\section*{Intrinsic atomic orbitals span the occupied space}

\subsection*{Conventions and premises}

We consider a closed-shell determinant with $n$ orthonormal, doubly occupied orbitals $|i\rangle$. They span the occupied space $W$, whose orthogonal projector is $O=\sum_i|i\rangle\langle i|$. The orbitals are expanded in a finite working basis (basis 1), which spans a space $V\supseteq W$. A minimal basis (basis 2) consists of $m$ linearly independent functions $|\rho\rangle$, each assigned to one atom, and spans a space $M$. The $|\rho\rangle$ need not be orthogonal, and $M$ need not lie in $V$.

We write $P_{12}$ for the orthogonal projector onto $V$, which carries functions from basis 2 to basis 1, and $P_{21}$ for the orthogonal projector onto $M$. Populations count electrons, and net charges are in units of the elementary charge. We use two premises:
\begin{itemize}
\item[(i)] No nonzero vector of $M$ is orthogonal to $V$, so $P_{12}$ is one-to-one on $M$.
\item[(ii)] No nonzero vector of $W$ is orthogonal to $M$, so $P_{21}$ is one-to-one on $W$ and $m\ge n$.
\end{itemize}

\subsection*{Problem 1. What plain projection loses}

Show that the $n\times n$ matrix
\begin{equation}
G_{ij}=\langle i|P_{21}|j\rangle
\label{eq:G}
\end{equation}
is invertible. Then count the electrons found by projecting the occupied orbitals onto $M$.

\paragraph{Solution.}
For an occupied vector $|w\rangle=\sum_i w_i|i\rangle$ we have $\sum_{ij}w_i^*G_{ij}w_j=\|P_{21}w\|^2$. This is at most $\|w\|^2$, and by (ii) it is positive for $w\neq0$. The eigenvalues of the Hermitian matrix $G$ therefore obey $0<g_j\le1$, and $G^{-1}$ exists.

Summing the expectation value of $2O$ over an orthonormal basis of $M$ gives
\begin{equation}
N_{\mathrm{proj}}=2\,\mathrm{tr}(OP_{21})=2\,\mathrm{tr}\,G=2n-2\sum_j(1-g_j).
\label{eq:loss}
\end{equation}
Plain projection finds all $2n$ electrons if and only if every $g_j$ equals 1, which means $W\subseteq M$.

\subsection*{Problem 2. The depolarised orbitals}

Define $|d_j\rangle=P_{12}P_{21}|j\rangle$. Let $W'\subseteq V$ be their span and $O'$ the orthogonal projector onto $W'$. Show that $W'$ has dimension $n$, that no nonzero vector of $W'$ is orthogonal to $W$, and that no nonzero vector of $W$ is orthogonal to $W'$.

\paragraph{Solution.}
Since $P_{12}|i\rangle=|i\rangle$, the overlaps are $\langle i|d_j\rangle=G_{ij}$, and hence
\begin{equation}
O|d_j\rangle=\sum_i|i\rangle\,G_{ij}.
\label{eq:Od}
\end{equation}
If $O$ annihilates $\sum_j y_j|d_j\rangle$, then $Gy=0$ and so $y=0$. This proves both that the $|d_j\rangle$ are independent and that no nonzero vector of $W'$ is orthogonal to $W$. If an occupied vector with coefficients $w_i$ is orthogonal to every $|d_j\rangle$, then $w^\dagger G=0$ and so $w=0$.

Orthonormalising the $|d_j\rangle$ gives the depolarised orbitals. Every orthonormalisation leads to the same projector,
\begin{equation}
O'=\sum_{ij}|d_i\rangle\,(D^{-1})_{ij}\,\langle d_j|,\qquad D_{ij}=\langle d_i|d_j\rangle .
\label{eq:Oprime}
\end{equation}

\subsection*{Problem 3. The spanning theorem}

The intrinsic atomic orbitals (IAOs), before orthonormalisation, are
\begin{equation}
|a_\rho\rangle=TP_{12}|\rho\rangle,\qquad T=OO'+(1-O)(1-O').
\label{eq:iao}
\end{equation}
Prove that they span a space of dimension $m$ that contains every occupied orbital.

\paragraph{Solution.}
Suppose that $T|x\rangle=0$ for a vector of $V$. The first term of $T|x\rangle$ lies in $W$ and the second is orthogonal to $W$, so each vanishes separately. The condition $OO'|x\rangle=0$ says that the vector $O'|x\rangle$ of $W'$ is orthogonal to $W$, so $O'|x\rangle=0$ by Problem 2. The second condition then reduces to $(1-O)|x\rangle=0$. Thus $|x\rangle$ lies in $W$ and is orthogonal to $W'$, and Problem 2 gives $|x\rangle=0$. So $T$ is one-to-one on $V$. By (i), $P_{12}$ is one-to-one on $M$, and the $m$ functions $|a_\rho\rangle$ are independent.

Next expand $P_{21}|j\rangle=\sum_\rho|\rho\rangle\,c_{\rho j}$, which defines an $m\times n$ matrix $c$. Because $O'|d_j\rangle=|d_j\rangle$, the second term of $T$ annihilates $|d_j\rangle$. With Eq.~\eqref{eq:Od},
\begin{equation}
\sum_\rho|a_\rho\rangle\,c_{\rho j}=T|d_j\rangle=O|d_j\rangle=\sum_i|i\rangle\,G_{ij}.
\end{equation}
Multiplication by $G^{-1}$ gives
\begin{equation}
|i\rangle=\sum_\rho|a_\rho\rangle\,(cG^{-1})_{\rho i}.
\label{eq:span}
\end{equation}
Under (i) and (ii), each occupied orbital is therefore exactly a linear combination of the $m$ IAOs.

\subsection*{Problem 4. The charge sum rule}

Orthonormalise the IAOs symmetrically and define the population of atom $A$:
\begin{equation}
|\hat a_\rho\rangle=\sum_\sigma|a_\sigma\rangle\,(S^{-1/2})_{\sigma\rho},\qquad
S_{\rho\sigma}=\langle a_\rho|a_\sigma\rangle,\qquad
q_A=2\sum_{\rho\in A}\langle\hat a_\rho|O|\hat a_\rho\rangle .
\label{eq:pop}
\end{equation}
Show that the populations add up to $2n$. Then show by a two-dimensional example that premise (ii) cannot be dropped.

\paragraph{Solution.}
The IAOs are independent, so $S$ is positive definite and $S^{-1/2}$ exists. The projector onto their span is $P_{\mathrm{IAO}}=\sum_\rho|\hat a_\rho\rangle\langle\hat a_\rho|$, and Eq.~\eqref{eq:span} says that $P_{\mathrm{IAO}}O=O$. Hence
\begin{equation}
\sum_Aq_A=2\,\mathrm{tr}(P_{\mathrm{IAO}}O)=2\,\mathrm{tr}\,O=2n.
\label{eq:sum}
\end{equation}
Let $Z_A$ be the charge of nucleus $A$ together with any core electrons left out of $W$. The net charges $Q_A=Z_A-q_A$ then add up to the total charge $\sum_AZ_A-2n$.

For the example, let orthonormal vectors $|e_1\rangle$ and $|e_2\rangle$ span $V$, let $|e_1\rangle$ span $M$, and occupy $|w\rangle=\cos\varphi\,|e_1\rangle+\sin\varphi\,|e_2\rangle$. For $\cos\varphi\neq0$ we have $O'=|e_1\rangle\langle e_1|$, and the single IAO is $O|e_1\rangle=\cos\varphi\,|w\rangle$. After normalisation its population is 2, whereas $N_{\mathrm{proj}}=2\cos^2\varphi$. At $\varphi=\pi/2$ premise (ii) fails and the depolarised vector vanishes. Then $O'=0$, the IAO is $(1-O)|e_1\rangle=|e_1\rangle$, and its population is 0.

\subsection*{Problem 5. A closed form for nested bases}

Assume now that $M\subseteq V$ and that the $|\rho\rangle$ are orthonormal. Express the IAO populations through $c_{\rho j}=\langle\rho|j\rangle$.

\paragraph{Solution.}
Here $P_{12}$ acts as the identity on $M$, and $G=c^\dagger c$. Rotate the occupied orbitals among themselves so that $G$ is diagonal. The vectors $|j'\rangle=g_j^{-1/2}P_{21}|j\rangle$ then form an orthonormal basis of $W'$, with $\langle i|j'\rangle=\sqrt{g_j}\,\delta_{ij}$. Complete them to an orthonormal basis of $M$ with $m-n$ vectors $|\nu\rangle$. These are orthogonal to $W$, because $\langle\nu|j\rangle=\langle\nu|P_{21}|j\rangle=\sqrt{g_j}\,\langle\nu|j'\rangle=0$. It follows that
\begin{equation}
T|j'\rangle=\sqrt{g_j}\,|j\rangle,\qquad T|\nu\rangle=|\nu\rangle .
\end{equation}
In this basis $S$ is diagonal, with entries $g_j$ and 1, and $S^{-1/2}$ removes the factors $\sqrt{g_j}$. Symmetric orthonormalisation commutes with a unitary change of the starting basis, so
\begin{equation}
|\hat a_\rho\rangle=L|\rho\rangle,\qquad L=\sum_j|j\rangle\langle j'|+\sum_\nu|\nu\rangle\langle\nu| .
\end{equation}
Since $L^\dagger OL=\sum_j|j'\rangle\langle j'|=O'$, we obtain
\begin{equation}
\langle\hat a_\rho|O|\hat a_\sigma\rangle=\langle\rho|O'|\sigma\rangle=\bigl[c\,(c^\dagger c)^{-1}c^\dagger\bigr]_{\rho\sigma}.
\label{eq:closed}
\end{equation}
Plain projection gives $\langle\rho|O|\sigma\rangle=(cc^\dagger)_{\rho\sigma}$ instead. The factor $(c^\dagger c)^{-1}$ raises each nonzero eigenvalue $g_j$ of $cc^\dagger$ to 1, which restores the electrons missing in Eq.~\eqref{eq:loss}.

\subsection*{Problem 6. Projectors that depend on the wave vector}

Take a crystal of $N_k$ cells with periodic or antiperiodic boundary conditions. Let lattice translations map $V$, $M$ and $W$ onto themselves. Let $m$ now count the minimal functions per cell, and let $n$ bands be occupied at every allowed wave vector $\mathbf k$. Find the populations per cell and their sum.

\paragraph{Solution.}
For a function at position $\boldsymbol\tau_\rho$ in the cell $\mathbf R$, we use the Bloch sums
\begin{equation}
|\rho\mathbf k\rangle=N_k^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot(\mathbf R+\boldsymbol\tau_\rho)}\,|\rho\mathbf R\rangle .
\end{equation}
The projectors $P_{12}$, $P_{21}$ and $O$ commute with the translations, so they do not connect different $\mathbf k$. The same then holds for $O'$, $T$ and $S$. Equation~\eqref{eq:iao} separates into
\begin{equation}
|a_{\rho\mathbf k}\rangle=\bigl[O_{\mathbf k}O'_{\mathbf k}+(1-O_{\mathbf k})(1-O'_{\mathbf k})\bigr]P_{12,\mathbf k}\,|\rho\mathbf k\rangle ,
\end{equation}
and Problems 1 to 5 apply to each block in which their premises hold. A unitary mixing of the occupied bands at one $\mathbf k$ changes neither $O_{\mathbf k}$ nor $O'_{\mathbf k}$, so the IAOs do not depend on the phases of the band states.

Transforming the orthonormal IAOs back to a single cell gives
\begin{equation}
q_A=\frac1{N_k}\sum_{\mathbf k}q_A(\mathbf k),\qquad
q_A(\mathbf k)=2\sum_{\rho\in A}\langle\hat a_{\rho\mathbf k}|O_{\mathbf k}|\hat a_{\rho\mathbf k}\rangle .
\label{eq:kpop}
\end{equation}
If (i) and (ii) hold at every $\mathbf k$, Eq.~\eqref{eq:sum} gives $\sum_Aq_A(\mathbf k)=2n$ at each point separately. The sum rule per cell therefore holds for any $N_k$.

\subsection*{Problem 7. A model of MgO}

Model rock-salt MgO, with Mg--O distance $\ell$, by seven orthonormal orbitals per cell. Three O $2p$ orbitals at energy 0 and one Mg $3s$ orbital at $\Delta_s$ form the minimal basis. Three Mg $3p$ orbitals at $\Delta_p$ are polarisation functions that complete the working basis. Take $0<\Delta_s<\Delta_p$. The lower shells, including O $2s$, are treated as cores, so $Z_{\mathrm{Mg}}=2$, $Z_{\mathrm O}=4$, $m=4$ and $n=3$.

Hopping connects nearest neighbours. The element between Mg $s$ and the O $p_\alpha$ orbital displaced by $\pm\ell$ along the axis $\alpha$ is $\pm t$. Between parallel Mg $p$ and O $p$ orbitals it is $u$ when they point along the bond and, by assumption, $-u/2$ when they point across it. The assumed model parameters are $\Delta_p=14$~eV, $t=1.5$~eV and $u=1.5$~eV.

Find the Bloch Hamiltonian, fix $\Delta_s$ from the band gap, and verify (i) and (ii) at every $\mathbf k$.

\paragraph{Solution.}
Put $\theta_\alpha=k_\alpha\ell$ and multiply the Mg $s$ Bloch sum by the imaginary unit, which makes the matrix real. In the order O $p$, Mg $s$, Mg $p$, the sum over six neighbours gives
\begin{equation}
H(\mathbf k)=\begin{pmatrix}0&v&b\\ v^{\mathsf T}&\Delta_s&0\\ b&0&\Delta_p\mathbf 1\end{pmatrix}.
\label{eq:H}
\end{equation}
The column $v$ and the diagonal $3\times3$ matrix $b$ have the entries
\begin{equation}
v_\alpha=2t\sin\theta_\alpha,\qquad b_\alpha=u\,(2\cos\theta_\alpha-\cos\theta_\beta-\cos\theta_\gamma),
\end{equation}
where $\beta$ and $\gamma$ are the other two axes.

Number the eigenvalues in ascending order. The energy expectation value is 0 on the three-dimensional oxygen subspace and at least $\Delta_s$ on the four-dimensional magnesium subspace. The min--max theorem then gives $E_3(\mathbf k)\le0$ and $E_4(\mathbf k)\ge\Delta_s$. At $\Gamma$ both $v$ and $b$ vanish and both bounds are attained, so the model has three filled bands and a direct gap $\Delta_s$. We set $\Delta_s=7.83$~eV, the compiled gap of MgO at $\Gamma$ (listed by Miglio 2020).

Premise (i) holds because $M\subseteq V$. A normalised vector of $V$ orthogonal to $M$ consists of Mg $p$ functions and has the energy expectation value $\Delta_p>0$. An occupied vector has an expectation value of at most 0. The two cannot coincide, so (ii) holds at every $\mathbf k$.

\subsection*{Problem 8. IAO charges of the MgO model}

Take a cube of edge $4\ell$, containing 32 cells, with antiperiodic boundary conditions. Compute its net atomic charges from IAOs and from plain projection. Also evaluate the populations of $H(\mathbf k)$ at $\Gamma$ and at $X$, where $\boldsymbol\theta=(\pi,0,0)$.

\paragraph{Solution.}
The boundary conditions require $e^{4i\theta_\alpha}=-1$, so each $\theta_\alpha$ is $\pm\pi/4$ or $\pm3\pi/4$. These 64 triples cover each wave vector twice, because a shift of $\boldsymbol\theta$ by $(\pi,\pi,\pi)$ is a reciprocal lattice vector. This shift, permutations of the axes and sign reversals of the $\theta_\alpha$ amount to relabelling orbitals on the same atom or changing their signs, and leave the atomic populations unchanged. Two classes remain: $\mathbf k_1$ with $\boldsymbol\theta=(\pi/4,\pi/4,\pi/4)$ and weight $1/4$, and $\mathbf k_2$ with $\boldsymbol\theta=(3\pi/4,\pi/4,\pi/4)$ and weight $3/4$.

At $\Gamma$ the occupied states are the O $p$ functions, so $G=1$ and $q_{\mathrm O}=6$.

At $X$ we have $v=0$ and $b=u\,\mathrm{diag}(-4,2,2)$. Each O $p_\alpha$ mixes with Mg $p_\alpha$ in a $2\times2$ block, whose lower state has the oxygen weight
\begin{equation}
g_\alpha=\frac12\left(1+\frac{\Delta_p}{\sqrt{\Delta_p^2+4b_\alpha^2}}\right).
\end{equation}
The depolarised orbitals are the O $p$ functions, so Eq.~\eqref{eq:closed} gives $q_{\mathrm O}=6$ although $N_{\mathrm{proj}}<6$.

At $\mathbf k_1$ we have $b=0$, so $W\subseteq M$ and $G=1$. The oxygen combination $(p_x+p_y+p_z)/\sqrt3$ couples to Mg $s$ with strength $\sqrt6\,t$, and the other two combinations are uncoupled. Twice the Mg weight of the lower state is
\begin{equation}
q_{\mathrm{Mg}}(\mathbf k_1)=1-\frac{\Delta_s}{\sqrt{\Delta_s^2+24t^2}} .
\end{equation}

At $\mathbf k_2$ both couplings act, with $v=\sqrt2\,t\,(1,1,1)^{\mathsf T}$ and $b=\sqrt2\,u\,\mathrm{diag}(-2,1,1)$. We diagonalise Eq.~\eqref{eq:H} numerically. The first four components of the three lowest eigenvectors form $c$, and Eq.~\eqref{eq:closed} gives the populations. The results for the model are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Point & smallest $g_j$ & $N_{\mathrm{proj}}$ & $q_{\mathrm{Mg}}(\mathbf k)$ & $q_{\mathrm O}(\mathbf k)$ & $q_{\mathrm{Mg}}+q_{\mathrm O}$\\
\hline
$\Gamma$ & 1 & 6 & 0 & 6 & 6\\
$X$ & 0.880 & 5.598 & 0 & 6 & 6\\
$\mathbf k_1$ & 1 & 6 & 0.271 & 5.729 & 6.000\\
$\mathbf k_2$ & 0.932 & 5.788 & 0.249 & 5.751 & 6.000\\
\hline
\end{tabular}
\end{center}

With the weights $1/4$ and $3/4$, plain projection finds 0.249 electrons on Mg and 5.591 on O. It misses 0.159 electrons per cell, as Eq.~\eqref{eq:loss} requires, so its atomic charges add up to $+0.159$ for a neutral cell.

The IAO populations of Eq.~\eqref{eq:kpop} are $q_{\mathrm{Mg}}=0.254$ and $q_{\mathrm O}=5.746$. The net charges of the model crystal are therefore
\begin{equation}
Q_{\mathrm{Mg}}=+1.746,\qquad Q_{\mathrm O}=-1.746,\qquad Q_{\mathrm{Mg}}+Q_{\mathrm O}=0 .
\end{equation}
They cancel because, at every $\mathbf k$, the four IAOs contain the three occupied Bloch states, including their Mg $3p$ components.

The sum rule of Eq.~\eqref{eq:sum} holds however strongly the polarisation functions mix in, so a single curve gives both IAO charges when we vary $u$ at fixed $\Delta_s=7.83$~eV, $\Delta_p=14$~eV and $t=1.5$~eV. At $u=0$ we have $W\subseteq M$, and plain projection gives the same charges. As $u$ grows, its two curves separate by the number of electrons per cell missing in Eq.~\eqref{eq:loss}, and nearly all of this deficit relative to the IAO populations falls on oxygen.

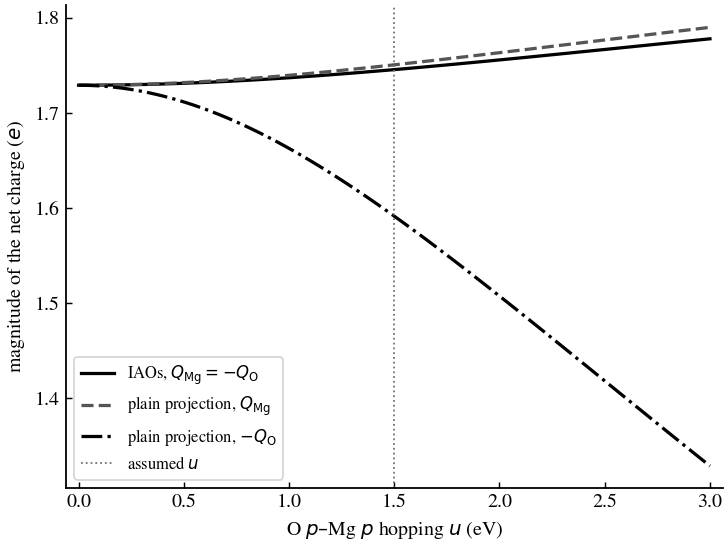

